# Bending-wave heat capacity of chain crystals: scaling, limits and crossovers

## The model

A chain crystal is stiff along its chains and soft between them. Let $u$ be a displacement perpendicular to the chains, which run along $z$. The equation of motion is taken to be

$$\rho\,\ddot u=-\kappa\,\partial_z^4u+\mu\,\partial_z^2u+\lambda\,\nabla_\perp^2u ,$$

where $\rho$ is the mass density, $\kappa$ the bending stiffness per cross-sectional area, and $\mu,\lambda$ come from forces between chains. A plane wave then has

$$\omega^2=a^2q_z^4+b^2q_z^2+c^2q_\perp^2,\qquad a^2=\kappa/\rho,\; b^2=\mu/\rho,\; c^2=\lambda/\rho. \tag{1}$$

Here $a$ is in m²/s, while $b$ and $c$ are velocities. The study covers one such bending branch in the harmonic approximation at constant volume. Other branches add their own heat capacities.

With area $A$ per chain, the transverse zone is replaced by a disc of radius $Q$ that holds the same number of modes: $Q^2=4\pi/A$. Along the chain, $|q_z|\le K=\pi/l$ for a repeat length $l$. Three temperatures follow:

$$\theta_b=\frac{\hbar b^2}{k_Ba},\qquad \theta_c=\frac{\hbar cQ}{k_B},\qquad \theta_a=\frac{\hbar aK^2}{k_B}.$$

At $q_z=b/a$ the terms $a^2q_z^4$ and $b^2q_z^2$ are equal, which gives $\theta_b$ its meaning. $\theta_c$ is the interchain cutoff and $\theta_a$ is the bending cutoff along the chain. Until the section on saturation, $T\ll\theta_a$ is assumed and the $q_z$ integral runs to infinity.

## Exponents from dimensions alone

Equation (1) lets lengths along and across the chains be scaled separately. Write $\tau=k_BT/\hbar$, and let $C$ be the heat capacity per volume. Then $C/k_B$ has the dimension $L_z^{-1}L_\perp^{-2}$, $\tau$ has $t^{-1}$, $a$ has $L_z^2t^{-1}$, $b$ has $L_zt^{-1}$, $c$ has $L_\perp t^{-1}$ and $Q$ has $L_\perp^{-1}$. Six quantities and three dimensions leave three groups:

$$C=\frac{k_B\,b}{A\,a}\,\Phi\!\left(\frac{T}{\theta_b},\frac{\theta_c}{\theta_b}\right).$$

If a regime retains two of the stiffness and cutoff parameters, the exponent is fixed. For $C/k_B\propto\tau^\alpha a^\beta b^\gamma c^\delta Q^\epsilon$ the dimensions require

$$2\beta+\gamma=-1,\qquad \delta-\epsilon=-2,\qquad \alpha+\beta+\gamma+\delta=0.$$

| Retained parameters | Form of $C/k_B$ | Power of $T$ |
|---|---|---|
| $b,c$ | $\tau^3/(bc^2)$ | 3 |
| $a,c$ | $\tau^{5/2}/(a^{1/2}c^2)$ | 5/2 |
| $a,Q$ | $Q^2\tau^{1/2}/a^{1/2}$ | 1/2 |
| $b,Q$ | $Q^2\tau/b$ | 1 |

The order in which these regimes appear depends on $\theta_c/\theta_b$. The prefactors need integrals.

## One integral for all regimes

A mode contributes $k_BF(x)$, with $x=\hbar\omega/k_BT$ and

$$F(x)=\frac{x^2e^x}{(e^x-1)^2}.$$

With $s=q_\perp^2$, summing over modes gives

$$C=\frac{k_B}{4\pi^2}\int_0^\infty dq_z\int_0^{Q^2}ds\;F .$$

The finite $s$ integral equals an integral to infinity minus the same integral with $\omega^2$ shifted by $\omega_c^2=c^2Q^2$. In both, replace $s$ by $\omega$ through $ds=2\omega\,d\omega/c^2$. At given $\omega$, $q_z$ runs from 0 to the root $u(\omega)$ of $a^2u^4+b^2u^2=\omega^2$. Hence

$$C=\frac{k_B}{2\pi^2c^2}\int_0^\infty\! d\omega\;\omega\,u(\omega)\left[F\!\left(\frac{\hbar\omega}{k_BT}\right)-F\!\left(\frac{\hbar\sqrt{\omega^2+\omega_c^2}}{k_BT}\right)\right], \tag{2}$$

$$u(\omega)=\frac{\sqrt2\,\omega}{\sqrt{b^2+\sqrt{b^4+4a^2\omega^2}}} .$$

The regimes use the integrals

$$I_p=\int_0^\infty x^{p-2}F(x)\,dx=\Gamma(p+1)\,\zeta(p),\qquad p>1. \tag{3}$$

For $-1<p<1$, let $I_p$ denote the analytic continuation $\Gamma(p+1)\zeta(p)$. Near zero $F-1$ is of order $x^2$. Splitting (3) at $x=1$ and continuing the part $1/(p-1)$ gives $I_p=\int_0^\infty x^{p-2}(F-1)dx$ in that range. Integration by parts then yields

$$\int_0^\infty x^{p-1}F'(x)\,dx=-(p-1)\,I_p \tag{4}$$

for $p>1$ and for $-1<p<1$. At $p=1$ the left side is $F(\infty)-F(0)=-1$.

## Regime 1: the cubic law

Let $T\ll\theta_b$ and $T\ll\theta_c$. The second term in (2) is exponentially small. With $\omega_b=b^2/a$, the root at low frequency is

$$u=\frac{\omega}{b}\left(1-\frac{\omega^2}{2\omega_b^2}+\dots\right).$$

The leading integral is $I_4=4\pi^4/15$, and the correction brings in $I_6=16\pi^6/21$. Therefore

$$C=\frac{2\pi^2}{15}\,\frac{k_B\tau^3}{bc^2}\left[1-\frac{10\pi^2}{7}\left(\frac{T}{\theta_b}\right)^2+\dots\right]. \tag{5}$$

The coefficient $10\pi^2/7$ is 14.1. The correction term equals one tenth at $T/\theta_b=$ 0.0842, so the cubic law begins to bend well below $\theta_b$. Its sign is negative because bending stiffness raises the frequencies.

## Regime 2: the five-halves law

Let $\theta_b\ll T\ll\theta_c$. Most of the integral now comes from $\omega\gg\omega_b$, where

$$u=\sqrt{\frac{\omega}{a}}\left(1-\frac{\omega_b}{4\omega}+\dots\right).$$

Equation (3) gives the leading term and the correction from $b$. The ratio $I_{5/2}/I_{7/2}$ is $2\zeta(5/2)/[7\zeta(7/2)]$.

The interchain cutoff enters through the second term in (2). Put $r=\theta_c/T\gg1$. There

$$F\!\left(\sqrt{x^2+r^2}\right)\approx r^2e^{-r-x^2/(2r)},\qquad \int_0^\infty x^{3/2}e^{-x^2/(2r)}dx=\tfrac12(2r)^{5/4}\,\Gamma(5/4).$$

Collecting the terms,

$$C=\frac{I_{7/2}}{2\pi^2}\,\frac{k_B\tau^{5/2}}{a^{1/2}c^2}\left[1-\frac{\zeta(5/2)}{14\,\zeta(7/2)}\frac{\theta_b}{T}-\frac{2^{1/4}\Gamma(5/4)}{I_{7/2}}\,r^{13/4}e^{-r}+\dots\right]. \tag{6}$$

Here $I_{7/2}=$ 13.1. The coefficient of $\theta_b/T$ is 0.0850, so that term equals one tenth at $T/\theta_b=$ 0.850. The two edges of the window differ in kind: the lower correction is a power of $T$, and the upper one is exponential.

## Regime 3: the square-root law

Let $T\gg\theta_c$ and $T\gg\theta_b$. All transverse wavevectors are thermally excited, and each chain acts as a one-dimensional bending beam. Put $x=\hbar aq_z^2/k_BT$ and $p=q_\perp^2/Q^2$, which is uniform between 0 and 1. Then

$$C=\frac{k_B}{2\pi A}\sqrt{\frac{\tau}{a}}\int_0^1\!dp\int_0^\infty\!\frac{dx}{\sqrt x}\;F\!\left(\sqrt{x^2+\frac{\theta_b}{T}x+\frac{\theta_c^2}{T^2}p}\right).$$

To first order in a small addition $\delta$ to $x^2$, $F$ changes by $\delta F'(x)/(2x)$. The term in $\theta_b$ gives

$$\frac{\theta_b}{2T}\int_0^\infty x^{-1/2}F'dx=\frac{\theta_b}{4T}I_{1/2}$$

from (4) at $p=1/2$. The term in $\theta_c$, with mean $p$ of 1/2, gives

$$\frac{\theta_c^2}{4T^2}\int_0^\infty x^{-3/2}F'dx=\frac{3\theta_c^2}{8T^2}I_{-1/2}.$$

Divide both by $I_{3/2}$ and use Riemann's functional equation in the form $\zeta(-1/2)=-\zeta(3/2)/(4\pi)$. The result is

$$C=\frac{I_{3/2}}{2\pi}\,\frac{k_B}{A}\sqrt{\frac{\tau}{a}}\left[1-\frac{|\zeta(1/2)|}{6\,\zeta(3/2)}\frac{\theta_b}{T}-\frac{1}{8\pi}\frac{\theta_c^2}{T^2}+\dots\right]. \tag{7}$$

Here $I_{3/2}=$ 3.47, and the coefficient of $\theta_b/T$ is 0.0932. The cutoff correction equals one tenth at $T/\theta_c=$ 0.631. The velocity $c$ has left the leading term: the coupling between chains no longer limits how many modes are excited.

## Saturation

At $T\gg\theta_a$, with $T$ also far above $\theta_b$ and $\theta_c$, the finite range of $q_z$ matters. Then $F=1-x^2/12+\dots$, and averaging (1) over the zone gives

$$C=\frac{k_B}{Al}\left[1-\frac{1}{12T^2}\left(\frac{\theta_a^2}{5}+\frac{\theta_a\theta_b}{3}+\frac{\theta_c^2}{2}\right)+\dots\right]. \tag{8}$$

The middle term uses $(\hbar bK/k_B)^2=\theta_a\theta_b$. The limit is $k_B$ per mode.

## Where the crossovers lie

A crossover is defined here as the temperature where two leading laws intersect. For $\theta_b\ll\theta_c\ll\theta_a$, equating neighbouring laws gives

$$T_{12}=\left(\frac{I_{7/2}}{I_4}\right)^2\theta_b,\qquad T_{23}=\frac12\sqrt{\frac{I_{3/2}}{I_{7/2}}}\;\theta_c,\qquad T_{34}=\frac{4}{I_{3/2}^2}\,\theta_a .$$

The factors are 0.255, 0.257 and 0.332. The dimensional estimates $\theta_b$, $\theta_c$ and $\theta_a$ therefore lie above the intersections.

The five-halves window needs $\theta_c\gg\theta_b$, which means $acQ\gg b^2$. In the opposite order, $\theta_c\ll\theta_b$, the interchain cutoff is reached while $\omega\approx bq_z$ still holds. For $\theta_c\ll T\ll\theta_b$, put $x=\hbar bq_z/k_BT$. The argument of $F$ is then the square root of $x^2+(T/\theta_b)^2x^4+(\theta_c/T)^2p$. The same expansion, with (4) at $p=4$ and $p=0$, gives

$$C=\frac{\pi}{3}\,\frac{k_B\tau}{Ab}\left[1-\frac{6\pi^2}{5}\frac{T^2}{\theta_b^2}-\frac{3}{8\pi^2}\frac{\theta_c^2}{T^2}+\dots\right]. \tag{9}$$

The sequence is then $T^3\to T\to T^{1/2}$. Its intersections lie at $\sqrt{5/8}\,\theta_c/\pi$ and at $[3I_{3/2}/(2\pi^2)]^2\,\theta_b$.

The limits of single parameters, the others being held fixed, are:

- **$b\to0$:** $\theta_b$ vanishes, and the five-halves law extends down to $T=0$.
- **$c\to0$:** $\theta_c$ vanishes, and the chains decouple into independent beams.
- **Larger $a$:** $\theta_b$ falls and $\theta_a$ rises, so the range of bending behaviour widens at both ends.
- **Larger $A$:** $\theta_c$ falls as $A^{-1/2}$, and for $\theta_b\ll\theta_c\ll\theta_a$ the intersection $T_{23}$, where the square-root law takes over, falls in the same proportion.

## Numbers for a model chain crystal

The setting is a chain crystal of the kind of NbSe₃ or ZrTe₃. All parameters below are assumed, so the results belong to the model and are not properties of either compound. The assumed values are $a=$ 5 × 10⁻⁷ m²/s, $b=$ 400 m/s, $c=$ 1000 m/s, $A=$ 0.5 nm² and $l=$ 0.35 nm.

The characteristic temperatures are $\theta_b=$ 2.44 K, $\theta_c=$ 38.3 K and $\theta_a=$ 308 K. The laws intersect at

- $T_{12}=$ 0.622 K, from cubic to five-halves;
- $T_{23}=$ 9.86 K, from five-halves to square-root;
- $T_{34}=$ 102 K, from square-root to saturation.

The next table compares integral (2) with the laws at one temperature in each of the first three regimes. Heat capacities are in J/(m³ K). The local exponent is $d\ln C/d\ln T$, obtained by differentiating (2).

| $T$ (K) | Law | Leading term | With corrections | Integral (2) | Local exponent |
|---|---|---|---|---|---|
| 0.1 | (5) | 0.102 | 0.0995 | 0.0998 | 2.96 |
| 3 | (6) | 1250 | 1170 | 1170 | 2.55 |
| 40 | (7) | 4.94 × 10⁴ | 4.73 × 10⁴ | 4.74 × 10⁴ | 0.577 |

In each row the corrected law agrees with the integral within one percent, and the local exponent lies within one tenth of 3, 5/2 or 1/2. Restoring the finite range of $q_z$ at 40 K changes the heat capacity by less than one percent.

The plot below shows the local exponent from integral (2) between 0.1 and 40 K, with $a$, $b$, $c$ and $A$ held at their assumed values. The exponent drifts slowly from near 3 through $T_{12}$ and passes 5/2 without settling on a plateau. It then falls steeply around $T_{23}$ and approaches 1/2 from above.

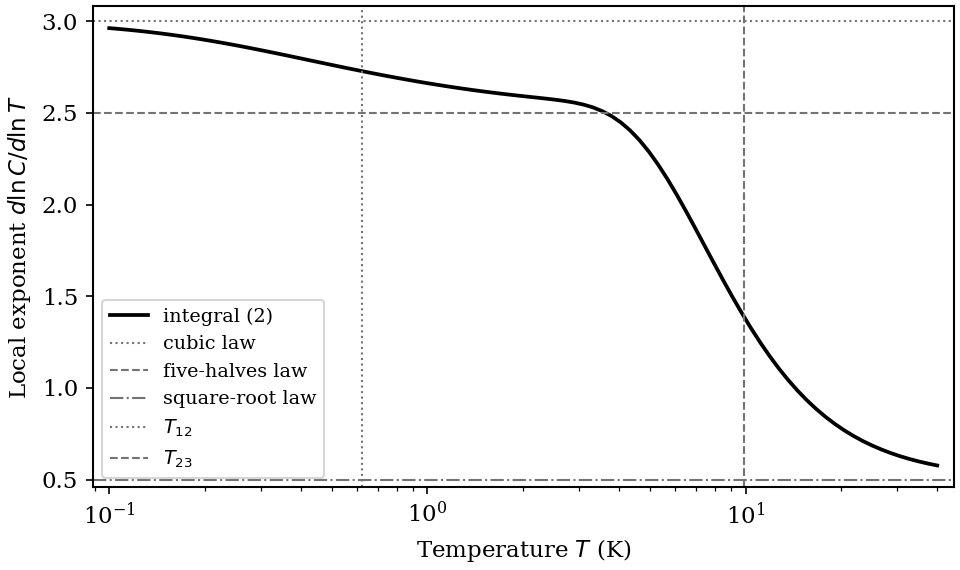

At 300 K the finite zone gives 7.75 × 10⁴ J/(m³ K), compared with the saturation value of 7.89 × 10⁴ J/(m³ K).

To use the laws for a thermal model, first compute $\theta_b$, $\theta_c$ and $\theta_a$. Their order selects the sequence, the intersections select the law, and the bracket gives its first correction. Near an intersection, integral (2) replaces the power laws as long as $T\ll\theta_a$.

## The same method for a stack of two-dimensional channels

In a layered crystal the bending wave travels within the layers:

$$\omega^2=a^2q^4+b^2q^2+c^2q_z^2 .$$

Now $q$ is the in-plane wavevector and $z$ is normal to the layers. For layer spacing $D$, $|q_z|\le\pi/D$ and the interlayer cutoff is $\theta_D=\hbar c\pi/(k_BD)$. The in-plane range is taken as unbounded. With $\sigma=q^2$,

$$C=\frac{k_B}{4\pi^2}\int_0^\infty d\sigma\int_0^{\pi/D}dq_z\;F .$$

**Below the interlayer cutoff.** The number of modes per volume below $\omega$ is

$$N=\frac{1}{4\pi^2c}\int d\sigma\,\sqrt{\omega^2-b^2\sigma-a^2\sigma^2},$$

taken where the root is real. For small and large $\omega/\omega_b$, respectively, the first two terms are

$$N=\frac{\omega^3}{6\pi^2b^2c}\left(1-\frac{4\omega^2}{5\omega_b^2}\right),\qquad N=\frac{\omega^2}{16\pi ac}\left(1-\frac{2\omega_b}{\pi\omega}\right).$$

Inserting $dN/d\omega$ into $C=k_B\int F\,dN$ gives the first two rows of the table below.

**Above the cutoff.** Put $x=\hbar a\sigma/k_BT$ and expand in $\theta_b/T$ and $\theta_D/T$. The mean of $q_z^2$ is one third of its maximum, and (4) with its $p=1$ value gives the last row.

| Range | Leading $C/k_B$ | Bracket with first corrections |
|---|---|---|
| $T\ll\theta_b,\theta_D$ | $2\pi^2\tau^3/(15b^2c)$ | $1-(80\pi^2/21)(T/\theta_b)^2$ |
| $\theta_b\ll T\ll\theta_D$ | $3\zeta(3)\tau^2/(4\pi ac)$ | $1-[\pi/(18\zeta(3))]\,\theta_b/T$ |
| $T\gg\theta_b,\theta_D$ | $\pi\tau/(12aD)$ | $1-[3/(2\pi^2)]\,\theta_b/T-\theta_D^2/(4\pi^2T^2)$ |

In the middle row the interlayer cutoff adds a further term that is exponentially small in $\theta_D/T$. The sequence is $T^3\to T^2\to T$ when $\theta_b\ll\theta_D$. Its intersections lie at $45\zeta(3)\theta_b/(8\pi^3)$ and $\pi\theta_D/(9\zeta(3))$, with factors 0.218 and 0.290.

The difference from chains is one of counting. A bending wave has $q\propto\omega^{1/2}$, so one stiff direction contributes a factor $\omega^{1/2}$ to the mode count and two contribute $\omega$. Each soft direction contributes another factor $\omega$ until its cutoff is reached. Chains thus give 5/2 and then 1/2, while layers give 2 and then 1.